# Variance method for a buried isotope marker

## 1. Premises and conventions

Depth $x$ increases into the crystal. $C(x,t)$ is the number of $^{30}$Si atoms per volume. The diffusivity $D$ is defined by the flux law $J=-D\,\partial C/\partial x$, with $J$ positive towards larger $x$. Integrals without limits run from $-\infty$ to $\infty$.

**P1, geometry.** The marker is a layer normal to $x$, and the profile varies with $x$ alone. The crystal fills the whole line $-\infty<x<\infty$. Section 6 replaces this premise by a bound for a crystal with a surface.

**P2, transport.** At each instant $D$ has one value at all depths, independent of the isotope fraction. It may vary in time as a positive, piecewise continuous function $D(t)$.

**P3, marker.** Natural silicon supplies a uniform background $C_b$ of $^{30}$Si. The excess $u=C-C_b$ is bounded. Its initial form $u_0(x)=u(x,0)$ satisfies
$$\int (1+x^2)\,|u_0(x)|\,dx<\infty ,\qquad \int u_0(x)\,dx\neq 0 .$$
Nothing else is required of its shape: it may be asymmetric and may have steps.

**P4, depth profiling.** The recorded signal is linear in $C$ and its broadening is shift-invariant:
$$y(x)=a\int R(x-x')\,C(x')\,dx'+b,\qquad \int R(z)\,dz=1,\qquad \int(1+z^2)|R(z)|\,dz<\infty .$$
The gain $a\neq0$ and the offset $b$ are constant within a profile, but may differ between profiles. The response $R$ is the same in all profiles that are compared. It may be asymmetric.

For a function $f$ with nonzero integral and finite second absolute moment, define
$$N_f=\int f\,dx,\qquad m_f=\frac1{N_f}\int x f\,dx,\qquad V_f=\frac1{N_f}\int x^2 f\,dx-m_f^2 .$$
$N_f$ is the area, $m_f$ the mean depth and $V_f$ the variance. A constant factor on $f$ cancels in $m_f$ and $V_f$. A shift of the depth origin changes $m_f$ and leaves $V_f$ unchanged.

**Claim.** If $y_1$ and $y_2$ are the background-subtracted profiles of the same marker after annealing to times $t_1<t_2$, then
$$V_{y_2}-V_{y_1}=2\int_{t_1}^{t_2}D(t)\,dt .$$

## 2. Diffusion of the excess

Conservation of $^{30}$Si gives $\partial C/\partial t=-\partial J/\partial x$. By P2, $D$ passes through the depth derivative:
$$\frac{\partial C}{\partial t}=D(t)\frac{\partial^2C}{\partial x^2}.$$
The constant $C_b$ has zero derivatives, so $u$ obeys the same equation:
$$\frac{\partial u}{\partial t}=D(t)\frac{\partial^2u}{\partial x^2}. \tag{1}$$

The subtraction is needed for the moments to exist: $\int x^2C_b\,dx$ diverges on the infinite line for $C_b>0$.

Introduce the accumulated diffusion
$$S(t)=\int_0^tD(t')\,dt',$$
which has the dimension of length squared. Since $D>0$, $S$ increases with $t$ and can serve as the evolution variable. Write $u(x,t)=v(x,S(t))$. The chain rule gives $\partial u/\partial t=D\,\partial v/\partial s$ at $s=S(t)$. Dividing (1) by $D$ leaves
$$\frac{\partial v}{\partial s}=\frac{\partial^2v}{\partial x^2}. \tag{2}$$
At a jump of $D$ the time derivative is taken separately on the two sides, and $v$ is continuous there.

The temperature history has dropped out of the differential equation. Two anneals with equal $S$ therefore produce equal profiles from equal markers.

## 3. Solution as a convolution

Consider, for $s>0$,
$$G_s(x)=\frac{1}{\sqrt{4\pi s}}\,e^{-x^2/4s}.$$
Differentiation gives
$$\frac{\partial G_s}{\partial s}=\left(\frac{x^2}{4s^2}-\frac1{2s}\right)G_s,\qquad
\frac{\partial G_s}{\partial x}=-\frac{x}{2s}G_s,\qquad
\frac{\partial^2G_s}{\partial x^2}=\left(\frac{x^2}{4s^2}-\frac1{2s}\right)G_s .$$
Hence $G_s$ solves (2). By linearity, so does
$$v(x,s)=\int G_s(x-x')\,u_0(x')\,dx'. \tag{3}$$
The Gaussian decay of $G_s$ and its derivatives permits differentiation under the integral for $s>0$.

As $s\to0$, the Gaussian has unit area and contracts to a point. The approximate-identity theorem for integrable functions then gives $\int|v(x,s)-u_0(x)|\,dx\to0$. Formula (3) thus has the required initial value, including when $u_0$ has steps. The bounded solution of the heat equation with this initial value is unique, so (3) is the excess profile.

The Gaussian integrals are
$$\int G_s\,dx=1,\qquad \int xG_s\,dx=0,\qquad \int x^2G_s\,dx=2s.$$
The first moment vanishes by symmetry. For the second, $xG_s=-2s\,\partial G_s/\partial x$, so integration by parts gives
$$\int x^2G_s\,dx=-2s\int x\frac{\partial G_s}{\partial x}\,dx=2s\int G_s\,dx=2s .$$
The boundary term $xG_s$ vanishes at both ends. Thus $G_s$ has mean zero and variance $2s$.

## 4. Variances add under convolution

**Lemma.** Let $f$ and $g$ have nonzero areas and finite second absolute moments. Let $h(x)=\int g(x-x')f(x')\,dx'$. Then
$$N_h=N_fN_g,\qquad m_h=m_f+m_g,\qquad V_h=V_f+V_g .$$

**Proof.** For $n=0,1,2$, set $z=x-x'$ in the double integral:
$$\int x^n h(x)\,dx=\iint (x'+z)^n f(x')\,g(z)\,dx'\,dz .$$
Fubini's theorem permits the exchange of integrations, because $|x'+z|^n$ is bounded by a constant times $(1+x'^2)(1+z^2)$ and the assumed moments are finite.

For $n=0$ the double integral factors into $N_fN_g$. For $n=1$ it is $N_fN_g(m_f+m_g)$. For $n=2$, expand the square. With $\int x^2f\,dx=N_f(V_f+m_f^2)$ and the same relation for $g$,
$$\frac{1}{N_h}\int x^2h\,dx=V_f+m_f^2+2m_fm_g+V_g+m_g^2 .$$
Subtract $m_h^2=(m_f+m_g)^2$. The three terms containing means cancel, leaving $V_f+V_g$. $\square$

The proof uses no symmetry and no particular form of $f$ or $g$.

## 5. The variance law

**Diffusion.** Apply the lemma to (3), with $f=u_0$ and $g=G_{S(t)}$:
$$N_u(t)=N_u(0),\qquad m_u(t)=m_u(0),\qquad V_u(t)=V_u(0)+2S(t). \tag{4}$$
Diffusion conserves the excess, leaves its mean depth in place and raises its variance by twice the time integral of $D$. The initial shape enters through the constant $V_u(0)$ alone.

**Profiling.** Insert $C=C_b+u$ into P4. Since $R$ has unit area,
$$y(x)=(aC_b+b)+a\int R(x-x')\,u(x')\,dx'.$$
The first term is the flat signal far from the marker. After its subtraction the profile is $a$ times a convolution of $u$ with $R$. The factor $a$ cancels in the variance, and the lemma gives
$$V_y(t)=V_u(t)+V_R=V_u(0)+V_R+2S(t). \tag{5}$$

**Difference.** Write (5) for $t_1$ and $t_2$ and subtract. The terms $V_u(0)$ and $V_R$ are common to both lines:
$$\boxed{\,V_{y_2}-V_{y_1}=2\left[S(t_2)-S(t_1)\right]=2\int_{t_1}^{t_2}D(t)\,dt\,} \tag{6}$$
This proves the claim. With an unannealed reference, $t_1=0$.

Consequences:

- **Asymmetric response.** The response shifts the measured mean by $m_R$. The shift is the same in both profiles and does not enter (6).
- **Several anneals.** For steps of duration $t_i$ at constant $D_i$, the variance increase is $2\sum_iD_it_i$. The order of the steps has no effect.
- **Constant diffusivity.** A plot of $V_y$ against time is a straight line of slope $2D$ and intercept $V_u(0)+V_R$.
- **Changed response.** If the responses of the two profiles are $R_1$ and $R_2$, subtraction of (5) leaves the extra term $V_{R_2}-V_{R_1}$. The cancellation therefore requires equal response variances, which P4 guarantees.
- **Depth calibration.** If all depths are multiplied by a factor $c$, both variances are multiplied by $c^2$. The inferred integral of $D$ is then multiplied by $c^2$.

## 6. How far is far from the surface

Replace P1 by a crystal in $x\ge0$ with a fixed surface at $x=0$ through which no $^{30}$Si passes. Let $u_0\ge0$, and let all of the initial excess lie at depths of at least $d>0$.

For unit excess starting at depth $x'$, the solution with zero gradient at the surface is
$$g(x)=G_S(x-x')+G_S(x+x'),\qquad x\ge0 .$$
Both terms solve the diffusion equation, and their slopes cancel at $x=0$. Reflecting the second term to negative $x$ turns the moments into integrals over the whole line:
$$\int_0^\infty x^2g\,dx=\int x^2G_S(x-x')\,dx=x'^2+2S,\qquad
\int_0^\infty xg\,dx=\int |x|\,G_S(x-x')\,dx .$$
The second moment about the surface grows by $2S$, as on the infinite line. The mean moves inward by
$$\int(|x|-x)\,G_S(x-x')\,dx=2\int_0^\infty z\,G_S(z+x')\,dz .$$
For $z\ge0$ one has $(z+x')^2\ge z^2+x'^2$. Together with $\int_0^\infty zG_S(z)\,dz=\sqrt{S/\pi}$ and $x'\ge d$, this bounds the shift by
$$\delta=2\sqrt{\frac{S}{\pi}}\;e^{-d^2/4S}.$$

Averaging over $u_0$ gives a total mean shift $\varepsilon$ with $0\le\varepsilon\le\delta$. Let $m_0$ be the initial mean depth below the surface. The variance is the second moment minus the squared mean, so
$$V_u(t)=V_u(0)+2S-\left(2m_0\varepsilon+\varepsilon^2\right),\qquad
0\le 2m_0\varepsilon+\varepsilon^2\le 2m_0\delta+\delta^2 . \tag{7}$$
A reflecting surface lowers the variance by at most $2m_0\delta+\delta^2$. The marker counts as far from the surface when this bound is below the uncertainty of the variance.

## 7. Effect of a background error

Moments are evaluated over a window of half-width $L$. Let $A$, $m$ and $V$ be the area, mean and variance of the correctly subtracted signal in that window, and let the window be centred on $m$. Suppose that a constant error $\beta$ remains in the subtracted background, and define $\eta=2L\beta/A$, with $\eta>-1$.

The error adds $2L\beta=\eta A$ to the area. It adds nothing to the first moment about $m$, by symmetry. It adds $2\beta L^3/3=\eta AL^2/3$ to the second moment about $m$. The apparent variance is therefore
$$V'=\frac{V+\eta L^2/3}{1+\eta},\qquad V'-V=\frac{\eta\,(L^2/3-V)}{1+\eta}. \tag{8}$$
For $L^2/3>V$, a positive $\eta$ raises the variance. Setting $V'-V$ equal to a tolerance $\Delta$ and solving for $\eta$ gives
$$\eta=\frac{\Delta}{L^2/3-V-\Delta}, \tag{9}$$
for a positive denominator.

## 8. From the integral to a diffusivity

Equation (6) gives the time integral of $D$ without a model of its temperature dependence. To obtain a value at the plateau temperature $T_p$ from a single anneal, we correct for the ramps with one further premise: $D$ follows the instantaneous temperature with activation energy $Q$,
$$D(t)=D_p\exp\left[-\frac{Q}{k_B}\left(\frac1{T(t)}-\frac1{T_p}\right)\right].$$

The sample enters at $T_0$, heats at the constant rate $r$, stays at $T_p$ for a time $t_p$, cools at the same rate and leaves at $T_0$. On the heating ramp $dt=dT/r$. The cooling ramp contributes the same integral. With $\zeta=T/T_p$ and $q=Q/k_BT_p$,
$$\int D\,dt=D_pt_{\rm eff},\qquad
t_{\rm eff}=t_p+\frac{2T_p}{r}\int_{T_0/T_p}^{1}e^{-q(1/\zeta-1)}\,d\zeta . \tag{10}$$
Equation (6) with an unannealed reference then yields
$$D_p=\frac{V_{\rm ann}-V_{\rm ref}}{2t_{\rm eff}} . \tag{11}$$

Let the two variances have independent errors with equal standard uncertainty $u_V$. The variance of their difference is $2u_V^2$, so at fixed $t_{\rm eff}$
$$u(D_p)=\frac{\sqrt2\,u_V}{2t_{\rm eff}} . \tag{12}$$

## 9. Numerical illustration

**Model system.** A $^{30}$Si marker of width 5 nm lies in natural silicon and is annealed at 900 °C, or 1173.15 K. The readings below are constructed for the exercise, and the activation energy is assumed. The resulting diffusivity belongs to this model.

| Quantity | Value |
|---|---|
| Plateau time $t_p$ | 36000 s |
| Entry and exit temperature | 700 °C |
| Ramp rate $r$ | 0.1 K/s |
| Assumed activation energy $Q$ | 4.8 eV |
| Reference variance $V_{\rm ref}$ | 11.3 nm² |
| Annealed variance $V_{\rm ann}$ | 25.9 nm² |
| Standard uncertainty $u_V$ of each variance | 0.3 nm² |
| Depth $d$ of the upper marker edge | 50 nm |
| Half-width $L$ of the evaluation window | 25 nm |

**Broadening that cancels.** Let the initial marker be a uniform box of width $w$. Its variance is
$$\frac1w\int_{-w/2}^{w/2}x^2\,dx=\frac{w^2}{12},$$
here 2.08 nm². By (5), the rest of $V_{\rm ref}$ is the response variance, 9.22 nm². Its square root is 3.04 nm. Neither the box shape nor this value is needed for the difference.

**Integral of the diffusivity.** The variance increase is 14.6 nm². By (6), half of it is the time integral of $D$:
$$\int D\,dt=\tfrac12\,(V_{\rm ann}-V_{\rm ref}),$$
which equals 7.30 nm².

**Effective time.** Equation (10) gives $t_{\rm eff}$ = 36475 s. The two ramps supply 1.3 percent of it.

**Diffusivity.** Equation (11) gives

$D_p$ = 2.00 × 10⁻¹⁸ cm²/s,

and (12) gives a standard uncertainty of 5.8 × 10⁻²⁰ cm²/s from the two variance readings, or 2.9 percent.

**Surface.** For a reflecting surface and the box marker, $m_0=d+w/2$. With $S$ equal to the integral found above, the bound $2m_0\delta+\delta^2$ in (7) is smaller than $u_V$. The marker meets the criterion of Section 6.

How deep must a marker lie to count as far from the surface? The curve shows the depth $d$ at which the bound $2m_0\delta+\delta^2$ equals $u_V$, as a function of the accumulated diffusion $S$, for a box of width 5 nm and $u_V$ = 0.3 nm²; above the curve the criterion is met. The required depth grows with $S$, and the marker of the exercise, at 50 nm, lies well above the curve.

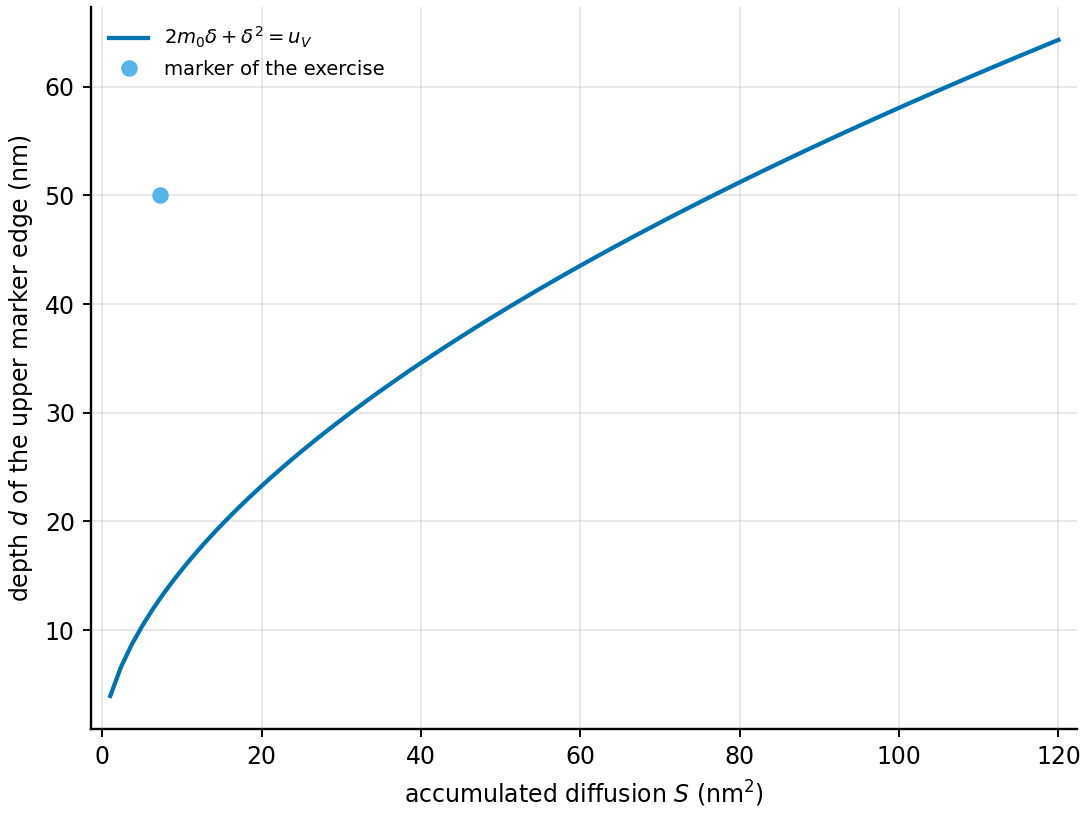

**Background.** By (9), a residual background that supplies 0.16 percent of the correctly subtracted area shifts the annealed variance by $u_V$. If it is present in the annealed profile alone, (11) shifts $D_p$ upward by 4.1 × 10⁻²⁰ cm²/s.